Question: Exchange splitting of Na₂⁺ at large separation

One valence s electron moves around two identical singly charged ion cores a distance R apart. At large R its level splits into a gerade and an ungerade state. The free atom's radial function has the tail A r^(1/γ − 1) exp(−γr), with γ = √(2I) in atomic units. How do I get E_u − E_g from this tail, including the correct prefactor? I would like to apply the result to Na₂⁺ with I = 5.14 eV.

Answer

The leading term at large R is

E_u − E_g = A² R^(2/γ − 1) exp(−γR − 1/γ).

The derivation turns the splitting into an integral over the midplane, and then finds the wave function there, including its distortion by the second ion.

1. Premises and conventions

Atomic units are used: ħ = mₑ = e = 4πε₀ = 1. Core a lies at z = −R/2 and core b at z = +R/2. The distances of the electron from them are r_a and r_b.

(i) One electron moves in the field of two frozen cores:

H = −½∇² + v(r_a) + v(r_b).

The potential v is real, local and spherical, and v(r) = −1/r outside a finite core radius. The repulsion between the cores is the same for both states and cancels in the splitting.

(ii) The free atom has a nondegenerate s level at −I = −γ²/2. Its wave function is φ₀ = f(r)/√(4π), with ∫₀^∞ f² r² dr = 1 and, at large r,

f(r) = A r^(1/γ − 1) exp(−γr) [1 + O(1/r)], A > 0.

The power of r follows from the Coulomb tail. Put u = r^(1/γ) exp(−γr) into the radial equation for rf. Then

−½u″ − u/r + ½γ²u = −(1/γ)(1/γ − 1) u/(2r²),

so the terms of order 1 and 1/r cancel.

(iii) R tends to infinity, and the leading term of the splitting is sought. The states g (even under z → −z) and u (odd) are the real, normalised pair that grows out of this atomic level.

2. The splitting as a surface integral

Write Δ = E_u − E_g. Multiply Hu = E_u u by g, multiply Hg = E_g g by u, subtract, and integrate over the left half-space z < 0. The local potentials cancel, and Green's theorem gives

Δ ∫_(z<0) g u dV = −½ ∫_(z=0) (g ∂u/∂z − u ∂g/∂z) dS.

The outward normal of the left half-space is +z. Since u = 0 on the midplane, the second term on the right vanishes.

Now form the localised functions

φ_a = (g + u)/√2, φ_b = (g − u)/√2,

with signs chosen so that φ_a tends to φ₀(r_a) near core a. The two functions are mirror images. On the midplane, therefore, g = √2 φ_a and ∂u/∂z = √2 ∂φ_a/∂z.

For the volume integral, gu = ½(φ_a² − φ_b²). Let w be the part of the norm of φ_a that lies at z > 0. By reflection, w is also the part of the norm of φ_b at z < 0. Hence

∫_(z<0) g u dV = ½[(1 − w) − w] = ½(1 − 2w).

Combining these results,

(1 − 2w) Δ = −2 ∫_(z=0) φ_a (∂φ_a/∂z) dS.

As R → ∞, φ_a becomes the atomic function on core a and w → 0. The leading term is thus

Δ = −2 ∫_(z=0) φ_a (∂φ_a/∂z) dS. (1)

3. How the second ion changes the tail

The undistorted φ₀ cannot be put into (1), because the field of core b acts along the whole path from core a to the midplane. Write φ_a = φ₀(r_a) χ, with χ → 1 close to core a on the scale of R.

First, the energy. Expand −1/r_b about core a. The constant term is −1/R. The higher multipoles have zero average in an s state, and the dipole term, of order 1/R², contributes to the energy in second order. The mean energy of the pair is therefore

Ē = −γ²/2 − 1/R + O(R⁻⁴).

Next, the equation for φ_a. From its definition,

Hφ_a = Ē φ_a − ½Δ φ_b.

Between core a and the midplane φ_b does not exceed φ_a in size, and by (1) Δ carries the square of the tail at the midplane. The last term is therefore exponentially small relative to Ēφ_a and is dropped.

Insert φ_a = φ₀χ outside the cores and use the atomic equation for φ₀. What remains is

−∇φ₀·∇χ − ½φ₀∇²χ − φ₀χ/r_b = −φ₀χ/R,

up to the O(R⁻⁴) energy term. In the tail ∇φ₀ = −γφ₀ r̂ [1 + O(1/r)], where r̂ points away from core a. Since χ varies on the scale R, both ∇²χ and (1/r)∂χ/∂r are of order R⁻². Over a path of length of order R they change ln χ by O(1/R). The leading equation along a straight ray from core a is

γ ∂(ln χ)/∂r = 1/r_b − 1/R. (2)

Close to core a the right side is of order r/R², so ln χ is of order r²/R². At r of order √R, which is already in the tail, this is O(1/R). The starting value ln χ = 0 at r = 0 is therefore correct to leading order.

Let ϑ be the angle between the ray and the axis from a to b. Then r_b = √(R² − 2Rr cos ϑ + r²), and

∫ dr/r_b = ln(r − R cos ϑ + r_b),

as differentiation confirms. Where the ray meets the midplane, r_b = r and cos ϑ = R/(2r). The definite integral from core a to that point is

ln{[2r − R²/(2r)] / [R − R²/(2r)]} = ln{(4r² − R²) / [R(2r − R)]} = ln(1 + 2r/R).

The axial ray follows as the limit r → R/2. Equation (2) thus gives, on the midplane,

ln χ = (1/γ)[ln(1 + 2r/R) − r/R]. (3)

At the midpoint, r = R/2, this becomes

χ² = 2^(2/γ) exp(−1/γ). (4)

This is the source of the factor exp(−1/γ) in the final result. The factor 2^(2/γ) will cancel a power of 2 from the atomic tail.

4. The integral over the midplane

Let ρ be the distance from the axis in the midplane. For ρ much smaller than R,

r_a = √(R²/4 + ρ²) = R/2 + ρ²/R + O(ρ⁴/R³).

The exponential in φ_a² becomes

exp(−2γr_a) = exp(−γR) exp(−2γρ²/R) to leading order.

The integral therefore comes from ρ of order √(R/γ). Over this region r_a/R differs from ½ by O(1/R). The power of r_a and the factor χ² may then be taken at the midpoint:

φ_a² = (A²/4π) (R/2)^(2/γ − 2) · 2^(2/γ) exp(−1/γ) · exp(−γR − 2γρ²/R).

The powers of 2 combine to 2², so

φ_a² = (A²/π) R^(2/γ − 2) exp(−γR − 1/γ) exp(−2γρ²/R). (5)

In the same region the ray from core a is parallel to z to leading order, and the derivatives of the power of r and of χ are smaller than that of the exponential by a factor of order 1/R. Hence

∂φ_a/∂z = −γφ_a. (6)

Equations (1) and (6) give Δ = 2γ ∫ φ_a² dS. The remaining integral is Gaussian:

∫₀^∞ exp(−2γρ²/R) 2πρ dρ = πR/(2γ).

Therefore

Δ = 2γ · (A²/π) R^(2/γ − 2) exp(−γR − 1/γ) · πR/(2γ),

and finally

E_u − E_g = A² R^(2/γ − 1) exp(−γR − 1/γ). (7)

The right side is positive, so the gerade state is the lower one. The two levels lie at Ē − Δ/2 and Ē + Δ/2.

5. Check against H₂⁺

For the hydrogen 1s state f = 2 exp(−r), so A = 2 and γ = 1. Equation (7) reduces to

E_u − E_g = (4/e) R exp(−R).

This can be tested without the surface integral. Use the coordinates ξ = (r_a + r_b)/R and η = (r_a − r_b)/R. Expand the H₂⁺ wave function in products of exp[−R(ξ − 1)/2] Lₙ(R(ξ − 1)) and Legendre polynomials P_l(η), with the first seven Laguerre polynomials Lₙ and the first ten even l for g or the first ten odd l for u. Diagonalising H in this basis at R = 12 gives a splitting equal to 1.018 times (4/e) R exp(−R).

The computed splitting starts below the leading term at small R, crosses it, and then flattens out slightly above it. The plot shows the ratio of the two for H₂⁺ against R, with the same set of basis functions at every separation.

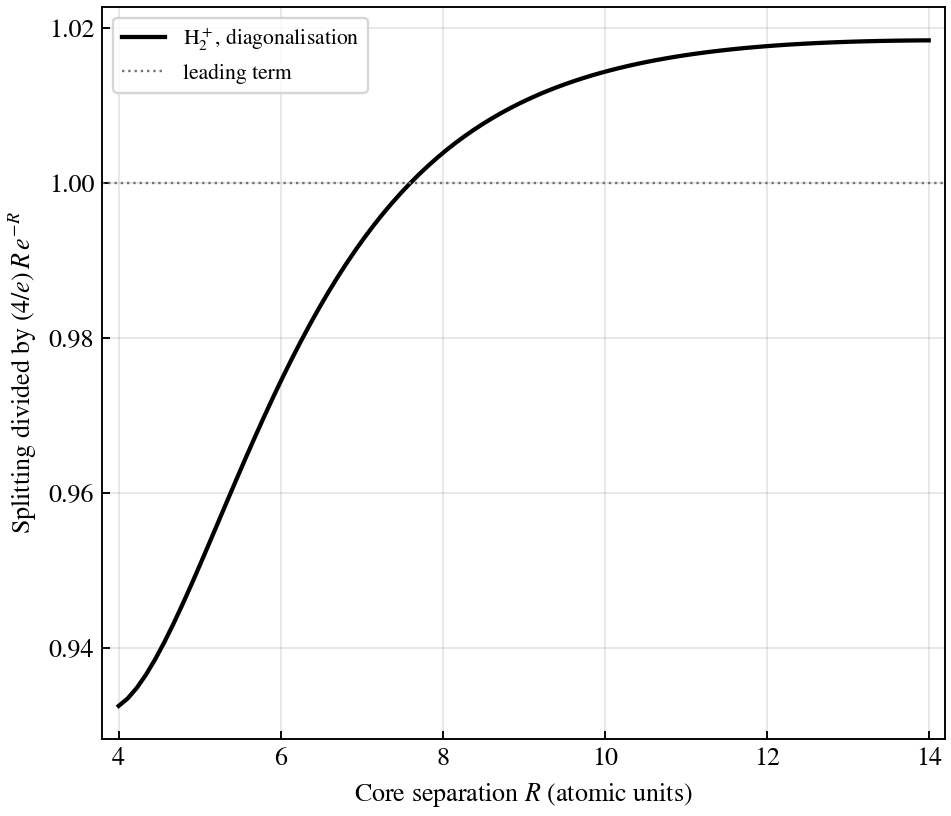

6. Na₂⁺

Take the ionisation energy stated in the question, I = 5.14 eV, and a core separation of R = 1.2 nm. The amplitude A is not fixed by I alone under the premises above. I use an assumed value, A = 0.75 in atomic units, so the splitting below is that of the model.

With the hartree E_h and the bohr a₀ as units:

γ = √(2I/E_h) = 0.6146
1/γ = 1.627
R/a₀ = 22.68
2/γ − 1 = 2.254
γR + 1/γ = 15.56

Equation (7) then gives

E_u − E_g = E_h · A² (R/a₀)^(2/γ − 1) exp(−γR/a₀ − 1/γ) = 1.11 × 10⁻⁴ E_h = 3.02 meV.

In this model of Na₂⁺ the gerade level lies 1.51 meV below the mean energy of the pair at this separation, and the ungerade level lies the same amount above it.